# Transverse charge of a tetrahedral semiconductor in the bond-orbital model

When the cations of a zinc-blende crystal shift against the anions, the polarisation changes for two reasons. Each ion carries its charge along, and electrons flow through the bonds because the bond lengths change. The transverse charge $e_T^*$ counts both. For a cation from column $Z$ and bonds of polarity $\alpha$, the bond-orbital model gives

$$
e_T^* = Z-4+4\alpha+\frac{8}{3}\,\alpha\,(1-\alpha^2).
$$

This tutorial derives the formula, connects it to the splitting of the optical phonons, and then extracts a bond polarity from compiled phonon data of InSb.

## 1. Conventions and premises

The elementary charge $e$ is positive, so an electron has charge $-e$. The cation contributes $Z$ valence electrons and the anion $8-Z$. The primitive cell has volume $\Omega$ and holds one cation, one anion and four bonds of length $d$. The unit vectors $\mathbf n_i$, with $i=1,\dots,4$, point from a cation to its four anions:

$$
\mathbf n_1=\tfrac{1}{\sqrt3}(1,1,1),\quad
\mathbf n_2=\tfrac{1}{\sqrt3}(1,-1,-1),\quad
\mathbf n_3=\tfrac{1}{\sqrt3}(-1,1,-1),\quad
\mathbf n_4=\tfrac{1}{\sqrt3}(-1,-1,1).
$$

All cations move by the same small vector $\mathbf u$ while the anions stay fixed. The transverse charge, in units of $e$, is defined by the polarisation $\mathbf P$ that appears at zero macroscopic electric field $\mathbf E$:

$$
\Omega\left.\frac{\partial P_a}{\partial u_b}\right|_{\mathbf E=0}=e\,e_T^*\,\delta_{ab}.
$$

The derivation in Section 5 confirms that the tensor on the left is a multiple of the unit matrix.

The model rests on five premises.

1. **Independent bonds.** Each atom carries four orthonormal sp³ hybrids, one directed at each neighbour. The two hybrids of a bond couple with matrix element $-V_2$, where $V_2>0$. All other couplings are dropped. Two electrons occupy the lower state of each bond.
2. **Fixed hybrid energies.** The cation hybrid lies at $+V_3$ and the anion hybrid at $-V_3$, measured from their mean, with $V_3\ge 0$. The displacement does not change $V_3$.
3. **Distance law.** The hybrids keep their directions. For a change of separation along the bond axis, $V_2\propto d^{-2}$. The coupling is a differentiable function of the separation vector.
4. **Point charges.** An electron in a hybrid counts as a charge at the nucleus of that atom, and the position operator has no matrix element between the two hybrids of a bond.
5. **Adiabatic electrons.** The electrons stay in their ground state as the atoms move.

## 2. Charge distribution in one bond

In the basis (cation hybrid, anion hybrid), the Hamiltonian of a bond is

$$
H=\begin{pmatrix}V_3&-V_2\\-V_2&-V_3\end{pmatrix}.
$$

Squaring it gives $H^2=S^2\,\mathbb 1$ with $S=\sqrt{V_2^2+V_3^2}$. Since the trace of $H$ vanishes, the eigenvalues are $+S$ and $-S$. The projector on the lower state is therefore

$$
\Pi=\frac12\left(\mathbb 1-\frac{H}{S}\right),
$$

because this matrix gives 1 when acting on the eigenvector with energy $-S$ and 0 when acting on the one with energy $+S$.

The diagonal elements of $\Pi$ are the probabilities of finding an electron on either atom. With two electrons in the bond and the polarity

$$
\alpha=\frac{V_3}{\sqrt{V_2^2+V_3^2}},
$$

the occupations are

$$
N_{\text{cation}}=2\Pi_{11}=1-\alpha,\qquad
N_{\text{anion}}=2\Pi_{22}=1+\alpha .
$$

A bond with $\alpha=0$ shares its electrons equally. In the limit $\alpha=1$, both electrons sit on the anion.

The undisplaced cation has core charge $+Ze$ and $4(1-\alpha)$ electrons. Its static charge, in units of $e$, is

$$
q=Z-4(1-\alpha)=Z-4+4\alpha .
$$

The anion has core charge $(8-Z)e$ and $4(1+\alpha)$ electrons, which gives the opposite charge $-q$.

## 3. Dipole of a neutral building block

A polarisation change in a periodic crystal can be found from a neutral group of charges that repeats once per primitive cell. Take one cation, its four bonds, and one quarter of the core charge of each neighbouring anion. The total charge is

$$
Z+4\cdot\frac{8-Z}{4}-4\cdot 2=0
$$

in units of $e$. Because the group is neutral, its dipole does not depend on the origin. All charge transfer in the model runs along bonds, hence inside a group, so the change of polarisation is the change of the group dipole divided by $\Omega$.

Put the origin at the undisplaced cation. The cation is then at $\mathbf u$ and the anions remain at $d\,\mathbf n_i$. Once the cation moves, the four bonds have separate polarities $\alpha_i$. Adding core charges and electrons gives

$$
\frac{\mathbf p}{e}=Z\mathbf u+\frac{8-Z}{4}\sum_i d\,\mathbf n_i-\sum_i\Big[(1-\alpha_i)\,\mathbf u+(1+\alpha_i)\,d\,\mathbf n_i\Big].
$$

The four directions satisfy $\sum_i\mathbf n_i=0$. The terms with equal weights on all four anions therefore cancel, and

$$
\frac{\mathbf p}{e}=\Big(Z-4+\sum_i\alpha_i\Big)\mathbf u-d\sum_i\alpha_i\,\mathbf n_i .
$$

Write $\alpha_i=\alpha+\delta\alpha_i$, with $\delta\alpha_i$ of first order in $\mathbf u$. In the first term, $\delta\alpha_i$ multiplies $\mathbf u$ and is of second order. In the second term, the common part $\alpha$ drops out. To first order,

$$
\frac{\mathbf p}{e}=(Z-4+4\alpha)\,\mathbf u-d\sum_i\delta\alpha_i\,\mathbf n_i .
$$

The first term is the static charge carried along by the cation. The second is the dynamic charge transfer: each bond moves $\delta\alpha_i$ electrons over the distance $d$ from cation to anion.

## 4. Change of polarity with bond length

**Geometry.** The vector from the displaced cation to anion $i$ is $d\,\mathbf n_i-\mathbf u$. Its length changes by

$$
\delta d_i=-\mathbf n_i\cdot\mathbf u
$$

to first order.

**Sideways motion.** The displacement also has a component perpendicular to the bond. An sp³ hybrid is symmetric about its own axis, and both hybrids of a bond share the original bond axis. Rotating the separation vector about this axis leaves $V_2$ unchanged. A linear term in the perpendicular displacement would need a fixed vector perpendicular to the axis that is invariant under all these rotations. The zero vector is the sole candidate, so the linear term vanishes. To first order, $V_2$ responds to $\delta d_i$ alone.

**Coupling.** From $V_2\propto d^{-2}$,

$$
\frac{\delta V_2}{V_2}=-2\,\frac{\delta d_i}{d}.
$$

**Polarity.** At fixed $V_3$,

$$
\frac{\partial\alpha}{\partial V_2}=-\frac{V_2V_3}{(V_2^2+V_3^2)^{3/2}}.
$$

Since $V_2^2/(V_2^2+V_3^2)=1-\alpha^2$, this can be written as

$$
V_2\,\frac{\partial\alpha}{\partial V_2}=-\alpha\,(1-\alpha^2).
$$

Combining the last three results,

$$
\delta\alpha_i=2\alpha(1-\alpha^2)\,\frac{\delta d_i}{d}
=-2\alpha(1-\alpha^2)\,\frac{\mathbf n_i\cdot\mathbf u}{d}.
$$

For $0<\alpha<1$, a stretched bond becomes more polar, since its coupling weakens while the energy difference stays the same. A compressed bond becomes less polar.

## 5. Sum over the tetrahedron

Insert $\delta\alpha_i$ into the dynamic part of the dipole:

$$
-d\sum_i\delta\alpha_i\,\mathbf n_i
=2\alpha(1-\alpha^2)\sum_i\mathbf n_i\,(\mathbf n_i\cdot\mathbf u).
$$

The bond length cancels. A shorter bond has a larger relative change of length, but carries the transferred charge over a proportionally smaller distance.

The remaining sum contains the matrix $\sum_i n_{i,a}n_{i,b}$. Each squared component is $1/3$, so each diagonal element is $4/3$. For two different components, two of the four products are $+1/3$ and two are $-1/3$, so the off-diagonal elements vanish. Hence

$$
\sum_i\mathbf n_i\,(\mathbf n_i\cdot\mathbf u)=\frac43\,\mathbf u .
$$

The group dipole is parallel to $\mathbf u$ for every direction of displacement:

$$
\frac{\mathbf p}{e}=\Big[Z-4+4\alpha+\frac83\,\alpha(1-\alpha^2)\Big]\mathbf u .
$$

With $\mathbf P=\mathbf p/\Omega$, the bracket is the transverse charge:

$$
\boxed{\,e_T^*=Z-4+4\alpha+\frac83\,\alpha\,(1-\alpha^2)\,}
$$

A rigid translation of the whole neutral crystal produces no polarisation. The transverse charge of the anion is therefore $-e_T^*$.

## 6. Reading the result

**Where the electrons go.** Move the cation a distance $u$ straight towards anion 1. Bond 1 shortens by $u$. The other three lengthen by $u/3$ each, because $\mathbf n_i\cdot\mathbf n_1=-1/3$. Electrons leave anion 1 for the cation, and the same number leaves the cation for the other three anions. The cation's own charge stays constant to first order, since $\sum_i\delta\alpha_i\propto\mathbf u\cdot\sum_i\mathbf n_i=0$. Yet electrons have flowed through it, opposite to its motion. If the static charge $q$ is positive, this backward flow of negative charge adds to the dipole of the ion moving forwards.

**Comparison with a diatomic molecule.** Two ions with charges $\pm e\,q(d)$ at separation $d$ have the dipole $e\,q\,d$. Its derivative gives the dynamic charge

$$
\frac{1}{e}\frac{\mathrm dp}{\mathrm dd}=q+d\,\frac{\mathrm dq}{\mathrm dd}.
$$

In the crystal, let $q(d)=Z-4+4\alpha(d)$ be the static charge when all four bonds have length $d$. Section 4 gives $d\,\mathrm dq/\mathrm dd=8\alpha(1-\alpha^2)$, so

$$
e_T^*=q+\frac13\,d\,\frac{\mathrm dq}{\mathrm dd}.
$$

The factor $1/3$ is the squared direction cosine between a bond and a cube axis. One direction cosine comes from the change in bond length, the other from projecting the transferred dipole on the displacement.

**Range and inversion.** The dynamic term vanishes at $\alpha=0$ and $\alpha=1$, so $e_T^*$ equals $Z-4$ and $Z$ at these ends. The slope is

$$
\frac{\mathrm de_T^*}{\mathrm d\alpha}=\frac{20}{3}-8\alpha^2 .
$$

Thus $e_T^*$ rises from $Z-4$ up to $\alpha_m=\sqrt{5/6}$ and then falls to $Z$. Any value from $Z-4$ up to, but not including, $Z$ belongs to one polarity, and this polarity lies below $\alpha_m$. A known transverse charge in this interval can therefore be converted into a bond polarity.

## 7. Transverse charge from the optical phonons

Consider long-wavelength optical vibrations of a crystal without free carriers, with harmonic forces, no damping and no retardation. Let $\mathbf w$ be the displacement of the cations relative to the anions, and let $\mu=m_cm_a/(m_c+m_a)$ be the reduced mass of cation and anion. In a cubic crystal, the energy per cell as a function of $\mathbf w$ and $\mathbf E$ is, to second order,

$$
F=\frac12\mu\omega_{TO}^2w^2-e\,e_T^*\,\mathbf w\cdot\mathbf E-\frac12\Omega\varepsilon_0(\varepsilon_\infty-1)E^2 ,
$$

where $\varepsilon_\infty$ is the dielectric constant with the atoms held fixed. The derivatives $-\partial F/\partial\mathbf w$ and $-\Omega^{-1}\partial F/\partial\mathbf E$ give the force and the polarisation:

$$
\mu\ddot{\mathbf w}=-\mu\omega_{TO}^2\mathbf w+e\,e_T^*\mathbf E,\qquad
\mathbf P=\frac{e\,e_T^*}{\Omega}\mathbf w+\varepsilon_0(\varepsilon_\infty-1)\mathbf E .
$$

The same coefficient appears in both equations because both come from the mixed term of $F$. At $\mathbf E=0$, the second equation reproduces the definition of $e_T^*$.

Without retardation, $\nabla\times\mathbf E=0$, so the field of a plane wave is parallel to its wave vector $\mathbf k$. Without free charge, $\mathbf k\cdot\mathbf D=0$, where $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$.

- **Transverse mode.** For $\mathbf w\perp\mathbf k$, the condition on $\mathbf D$ becomes $\varepsilon_0\varepsilon_\infty\,\mathbf k\cdot\mathbf E=0$. Hence $\mathbf E=0$ and the frequency is $\omega_{TO}$.
- **Longitudinal mode.** For $\mathbf w\parallel\mathbf k$, the vector $\mathbf D$ is parallel to $\mathbf k$ and must vanish. This gives $\mathbf E=-e\,e_T^*\mathbf w/(\Omega\varepsilon_0\varepsilon_\infty)$, a field that adds to the restoring force.

Inserting the longitudinal field into the equation of motion yields

$$
\omega_{LO}^2-\omega_{TO}^2=\frac{e^2(e_T^*)^2}{\mu\,\Omega\,\varepsilon_0\varepsilon_\infty},
\qquad
|e_T^*|=\frac1e\sqrt{\mu\,\Omega\,\varepsilon_0\varepsilon_\infty\,(\omega_{LO}^2-\omega_{TO}^2)} .
$$

The cube edge of zinc blende is $4d/\sqrt3$, and the cube contains four primitive cells. The cell volume is therefore

$$
\Omega=\frac14\left(\frac{4d}{\sqrt3}\right)^3=\frac{16\,d^3}{3\sqrt3}.
$$

## 8. Numerical illustration: bond polarity from InSb phonon data

Indium is the cation with $Z=3$. The inputs are:

| Quantity | Value | Origin |
|---|---|---|
| LO wavenumber | 190 cm⁻¹ | compiled value, room temperature, arXiv:1704.04770 |
| TO wavenumber | 179.6 cm⁻¹ | compiled value, room temperature, arXiv:1704.04770 |
| $\varepsilon_\infty$ | 15.7 | compiled value, 300 K, Rakita 2019 |
| Mass of In | 114.818 amu | given |
| Mass of Sb | 121.760 amu | given |
| Bond length $d$ | 2.8 Å | assumed model parameter |

Because the bond length is assumed, the charge and polarity below belong to a model crystal with the listed phonon and dielectric data.

**Step 1: mass and volume.** The reduced mass is $\mu=$ 59.09 amu. The cell volume is $\Omega=$ 67.6 Å³.

**Step 2: phonon splitting.** A wavenumber $\tilde\nu$ corresponds to the angular frequency $\omega=2\pi c\tilde\nu$, where $c$ is the speed of light. Thus

$$
\sqrt{\omega_{LO}^2-\omega_{TO}^2}=1.17 × 10¹³\ \text{s}^{-1}.
$$

**Step 3: transverse charge.** The splitting formula gives $|e_T^*|=$ 2.21. The model with $Z=3$ allows no value below $-1$, which excludes the negative sign. Hence $e_T^*=+$2.21.

**Step 4: polarity.** This charge lies between $-1$ and 3, so Section 6 guarantees one solution of

$$
-1+4\alpha+\frac83\alpha(1-\alpha^2)=e_T^* .
$$

The solution is $\alpha=$ 0.548. It corresponds to $V_3/V_2=\alpha/\sqrt{1-\alpha^2}=$ 0.655. Each bond places 1.55 electrons on the anion and 0.452 on the cation.

**Step 5: separation of the two contributions.** The static charge is $-1+4\alpha=$ 1.19. Dynamic transfer along the bonds adds $\frac83\alpha(1-\alpha^2)=$ 1.02, which is 46.2 percent of the transverse charge. In this model crystal, a cation displacement thus produces a dipole 1.86 times as large as the static ionic charge alone would give.

The transverse charge lies above the static charge at every polarity between the end points $\alpha=0$ and $\alpha=1$. Both are plotted against $\alpha$ for a cation with $Z=3$, and the vertical distance between the curves is the dynamic term. The marked lines show the charge 2.21 obtained from the phonon data and the polarity 0.548 at which the curve of $e_T^*$ reaches it.

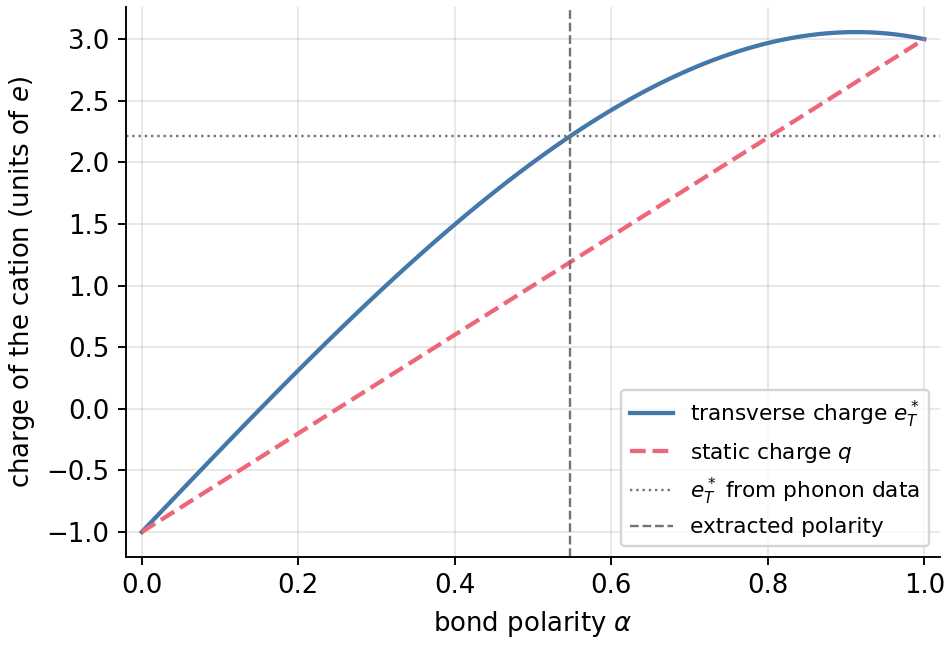

